\section*{Hole gain from indium--carbon acceptor pairing}

I compare layers that hold the same density $N$ of single acceptors at the same temperature $T$. In the reference layer every acceptor is an isolated indium atom. In the other layers a fraction $f$ of the indium atoms sits in indium--carbon pairs, one indium atom per pair, and each pair is again a single acceptor. Index 0 marks isolated indium and index 1 the pair. The ionisation energy $E_i$ is the height of the acceptor level above the valence band edge, with $E_1<E_0$. The degeneracy $g_i$ counts the bound-hole states of the neutral acceptor; the ionised acceptor has one state. The statement I want to reproduce is
\begin{equation}
\frac{p}{p_0}=\left[1-f+f\,\frac{g_0}{g_1}\,
\exp\!\left(\frac{E_0-E_1}{k_BT}\right)\right]^{1/2},
\label{law}
\end{equation}
where $p$ is the free-hole density and $p_0$ its value at $f=0$. The premises are no compensation and strong freeze-out of both kinds of acceptor.

\section*{The model: one band level and one bound level}

For full pairing, $f=1$, I need one bound level per layer. I put the valence band into a single level at hole energy zero with $N_v$ states per volume. A bound hole then has energy $-E_i$. The model contains no donors, no electrons in the conduction band and no charged carbon, and the acceptors do not interact. An acceptor binds at most one hole.

Let $z=\exp(\mu_h/k_BT)$ be the hole activity, with $\mu_h=E_v-E_F$. The grand partition function of one acceptor is
\begin{equation}
\Xi_i=1+g_i\,z\,e^{E_i/k_BT}.
\label{xi}
\end{equation}
The first term is the ionised acceptor, the second the neutral one. The mean number of bound holes is $z\,\partial\ln\Xi_i/\partial z$, so the ionised share is $1/\Xi_i$. For $p\ll N_v$ the band obeys Boltzmann statistics, $p=N_vz$. I eliminate $z$ and define
\begin{equation}
K_i=\frac{N_v}{g_i}\,e^{-E_i/k_BT},
\qquad
\frac{1}{\Xi_i}=\frac{K_i}{K_i+p}.
\label{K}
\end{equation}
$K_i$ is a density: at $p=K_i$ half of the acceptors of kind $i$ are ionised.

\section*{Closed solution for full pairing}

Neutrality equates the free holes to the ionised acceptors. With one kind of acceptor,
\begin{equation}
p_i=\frac{NK_i}{K_i+p_i}
\quad\Longleftrightarrow\quad
p_i^2+K_ip_i-K_iN=0 .
\label{quad}
\end{equation}
The positive root is
\begin{equation}
p_i=\sqrt{K_iN+\tfrac14K_i^2}-\tfrac12K_i .
\label{root}
\end{equation}
With $s_i=\tfrac12\sqrt{K_i/N}$ I can write $p_i=\sqrt{K_iN}\,(\sqrt{1+s_i^2}-s_i)$, and the bracket equals $\exp(-\operatorname{arsinh}s_i)$. The gain of the fully paired layer is therefore
\begin{equation}
\frac{p_1}{p_0}=\sqrt{\frac{K_1}{K_0}}\;
\exp\!\left(\operatorname{arsinh}s_0-\operatorname{arsinh}s_1\right).
\label{exact}
\end{equation}
This holds at any degree of freeze-out within the model. Strong freeze-out means $p_i\gg K_i$. Dividing (\ref{quad}) by $K_i^2$ gives $(p_i/K_i)^2+p_i/K_i=N/K_i$, so the condition is the same as $N\gg K_i$, or $s_i\to0$. The exponential in (\ref{exact}) then tends to 1, and
\begin{equation}
\frac{p_1}{p_0}\to\sqrt{\frac{K_1}{K_0}}
=\sqrt{\frac{g_0}{g_1}}\;\exp\!\left(\frac{E_0-E_1}{2k_BT}\right),
\label{full}
\end{equation}
which is (\ref{law}) at $f=1$. The density $N_v$ has cancelled. The square root comes from neutrality: the product of free holes and ionised acceptors is $p_i^2$, and in freeze-out it equals $K_iN$.

\section*{Numbers at 100 K}

I take $N$ = 10¹⁷ cm$^{-3}$ in both layers. The remaining parameters are assumed: $E_0$ = 0.16 eV, $E_1$ = 0.11 eV, $g_0$ = 4, $g_1$ = 2 and $N_v$ = 5 × 10¹⁸ cm$^{-3}$ at this temperature. The results below belong to this model layer.

Equation (\ref{K}) gives $K_0$ = 1.08 × 10¹⁰ cm$^{-3}$ and $K_1$ = 7.15 × 10¹² cm$^{-3}$. From (\ref{root}) I get $p_0$ = 3.29 × 10¹³ cm$^{-3}$ for isolated indium and $p_1$ = 8.42 × 10¹⁴ cm$^{-3}$ for the pairs. The ratio $p_1/K_1$ is 118, so the paired layer is in freeze-out, and $p_1/N_v$ is 1.68 × 10⁻⁴, as the Boltzmann form requires.

The model gain is $p_1/p_0$ = 25.63. The general statement (\ref{full}) gives 25.73. Its energy factor alone is 18.19, and the degeneracies contribute the factor 1.414. The model lies below the general statement by 0.41 per cent. The sign follows from (\ref{exact}): $K_1>K_0$ makes $s_1>s_0$, so the exponential is below 1. To first order in $s_i$ the relative deficit is $s_1-s_0$, here 0.41 per cent.

The gain also fixes the move of the Fermi level. Since $E_F-E_v=k_BT\ln(N_v/p)$, pairing lowers $E_F$ by $k_BT\ln(p_1/p_0)$, which is 28.0 meV. In the freeze-out limit this shift is
\begin{equation}
\tfrac12(E_0-E_1)+\tfrac12k_BT\ln\frac{g_0}{g_1},
\end{equation}
half the difference of the ionisation energies plus a degeneracy term.

\section*{Leaving freeze-out}

To see how the premise enters, I lower $N$ at fixed temperature and keep all other parameters. The ionised share of the pairs is $p_1/N=2/(1+\sqrt{1+4N/K_1})$, and the gain follows from (\ref{exact}).

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ (cm$^{-3}$) & $N/K_1$ & $p_1/N$ & $p_1/p_0$ \\
\hline
10¹¹ & 0.0140 & 0.986 & 3.54 \\
10¹³ & 1.40 & 0.560 & 17.3 \\
10¹⁵ & 140 & 0.0810 & 24.7 \\
10¹⁷ & 1.40 × 10⁴ & 0.00842 & 25.6 \\
\hline
\end{tabular}
\end{center}

The gain falls steadily with $N$. Both $s_i$ scale as $N^{-1/2}$, and the derivative of $\operatorname{arsinh}s_1-\operatorname{arsinh}s_0$ with respect to the logarithm of this common scale is
\begin{equation}
\frac{s_1}{\sqrt{1+s_1^2}}-\frac{s_0}{\sqrt{1+s_0^2}}>0 .
\end{equation}
For $N\to0$ both layers ionise fully, $p_i\to N$, and the gain tends to 1. A shallower level can add holes only while the deeper one still holds some back.

\section*{Adding the second bound level: partial pairing}

For $0<f<1$ the layer needs both bound levels. Neutrality becomes
\begin{equation}
p=N\left[\frac{(1-f)K_0}{K_0+p}+\frac{fK_1}{K_1+p}\right].
\label{mixed}
\end{equation}
The left side rises with $p$ and the right side falls, so there is one positive solution. Multiplying by $p$ gives
\begin{equation}
p^2=N\left[\frac{(1-f)K_0}{1+K_0/p}+\frac{fK_1}{1+K_1/p}\right].
\label{square}
\end{equation}
I define $P^2=N[(1-f)K_0+fK_1]$. Because $K_0<K_1$, each denominator lies between 1 and $1+K_1/p$, and
\begin{equation}
\frac{1}{1+K_1/p}\le\frac{p^2}{P^2}\le1 .
\label{bound}
\end{equation}
For $p\gg K_1$ both bounds meet and $p\to P$. The same limit at $f=0$ gives $p_0\to\sqrt{NK_0}$. The ratio is
\begin{equation}
\frac{p}{p_0}\to\left[1-f+f\,\frac{K_1}{K_0}\right]^{1/2},
\end{equation}
and inserting (\ref{K}) returns (\ref{law}). The squares of the hole densities add with the weights $1-f$ and $f$; the densities themselves do not.

The next order follows by putting $p=P$ into the denominators of (\ref{square}) and expanding:
\begin{equation}
p\simeq P\left[1-\frac{N\{(1-f)K_0^2+fK_1^2\}}{2P^3}\right].
\label{next}
\end{equation}
At $f$ = 0.5 the numerical solution of (\ref{mixed}) gives a gain of 18.10, and (\ref{law}) gives 18.21. Pairing half of the indium thus yields 70.6 per cent of the gain at full pairing.

\section*{A small paired fraction is the harder test}

The two terms in (\ref{law}) are equal at
\begin{equation}
f_*=\frac{1}{1+K_1/K_0},
\end{equation}
which is 0.151 per cent for the assumed parameters. There the general statement gives 1.413, while the solution of (\ref{mixed}) gives 1.364. The gap is wider than at full pairing because $p$ is smaller while $K_1$ is unchanged: $K_1/p$ is now 0.160, against 0.00849 at $f=1$. Strong freeze-out of the reference layer alone, $p_0\gg K_0$, is therefore not sufficient for (\ref{law}). The condition to check is $p\gg K_1$, with the hole density of the mixed layer.

The gain falls further below the general statement (\ref{law}) as $N$ decreases, and the relative gap is widest at intermediate $f$, narrowing again towards full pairing. The figure plots $p/p_0$ from (\ref{mixed}) against the paired fraction for $N$ = 10¹⁷, 10¹⁵ and 10¹³ cm$^{-3}$, together with (\ref{law}) and a mark at $f_*$. The temperature is fixed at 100 K, with $E_0$ = 0.16 eV, $E_1$ = 0.11 eV, $g_0$ = 4, $g_1$ = 2 and $N_v$ = 5 × 10¹⁸ cm$^{-3}$ as before.

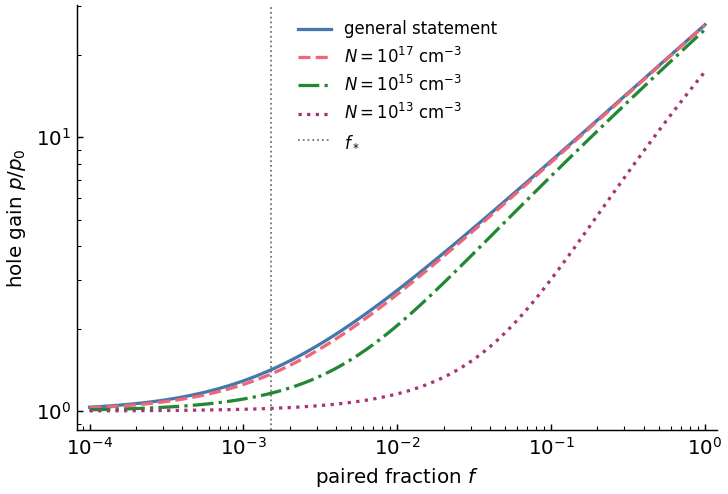

\section*{If the pair has a second bound doublet}

The value of $g_1$ enters as a count of bound states at one energy. Suppose that the neutral pair has two doublets, the upper one a distance $\delta$ above the lower in hole energy, and let $E_1$ refer to the lower. The neutral weight in (\ref{xi}) then contains
\begin{equation}
g_1(T)=2\left(1+e^{-\delta/k_BT}\right)
\end{equation}
in place of a constant. The freeze-out gain at $f=1$ is divided by $\sqrt{1+e^{-\delta/k_BT}}$ relative to a single doublet. For an assumed $\delta$ = 10 meV the general statement changes from 25.7 to 22.5. The extra bound states favour the neutral pair and so reduce the number of free holes. In the limit $\delta\ll k_BT$ the pair counts as fourfold degenerate, and the gain is smaller than that of a single doublet by the factor $1/\sqrt2$.